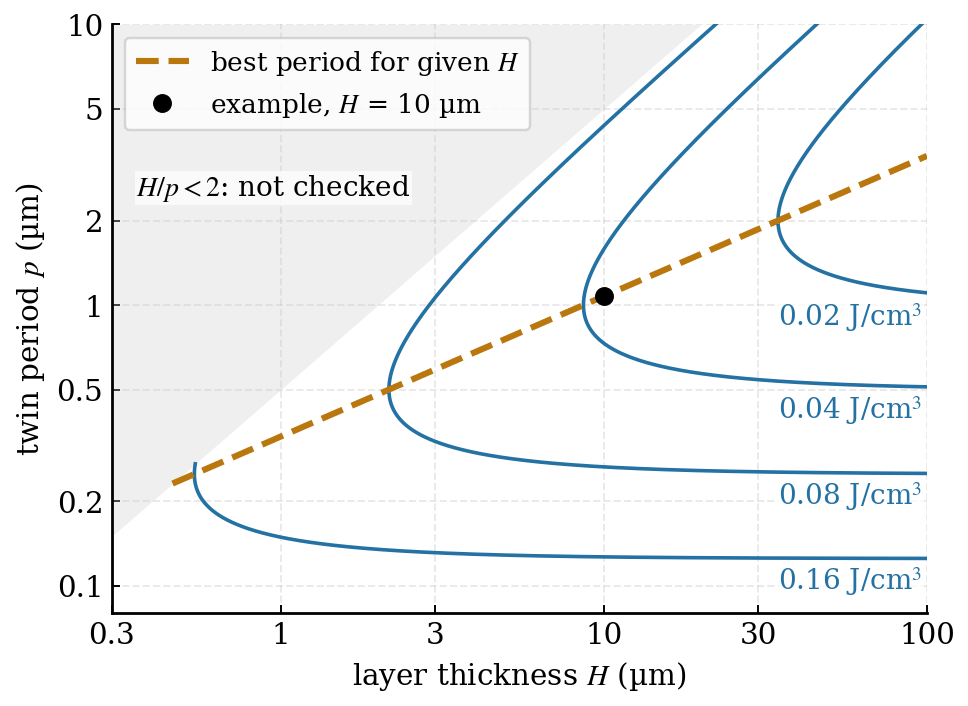

**Examiner:** The blue curves join layers of equal energy density in a barium titanate-like model: isotropic linear elasticity, rough material inputs, two alternating kinds of twinned layer. What happens where the dashed line meets them?

**Student:** Each curve turns back there, so that is the thinnest layer that can reach its energy. From one turning point to the next, the energy halves, the period $p$ doubles and the thickness $H$ grows fourfold. Along the dashed line, then, $p\propto\sqrt H$ and the energy density $w\propto1/\sqrt H$.

**Examiner:** Now pin the twin walls. Start at the turning point of the 0.08 J/cm³ curve and make the layer sixteen times thicker.

**Student:** The energy falls to a quarter.

**Examiner:** Trace that path on the figure.

**Student:** With $p$ fixed I move horizontally to the right. The lower arm of the next curve sinks towards my path but stays above it, so I never even reach that curve's energy. My quarter was wrong: the square-root law needs walls that can move.

**Examiner:** What sets the floor?

**Student:** The energy has two parts,
$$w=\frac{\alpha p}{H}+\frac{\beta}{p},$$
with $\alpha$ for the elastic misfit where layers meet and $\beta$ for the twin walls. At the best period they are equal. Thickening at fixed $p$ dilutes only the elastic half.

**Examiner:** Then a new case. Pin the walls at the turning point of the 0.04 curve, and make the layer four times thinner.

**Student:** The elastic half rises from 0.02 to 0.08 J/cm³ and the wall half stays at 0.02, giving 0.10. On the figure I land to the left of the 0.08 curve, as I should. Freed walls would halve their period and bring me down onto its turning point.

**Examiner:** Could you thin it by another factor of four, still pinned?

**Student:** Not with this formula. I would enter the grey region, where the elastic term hasn't been checked.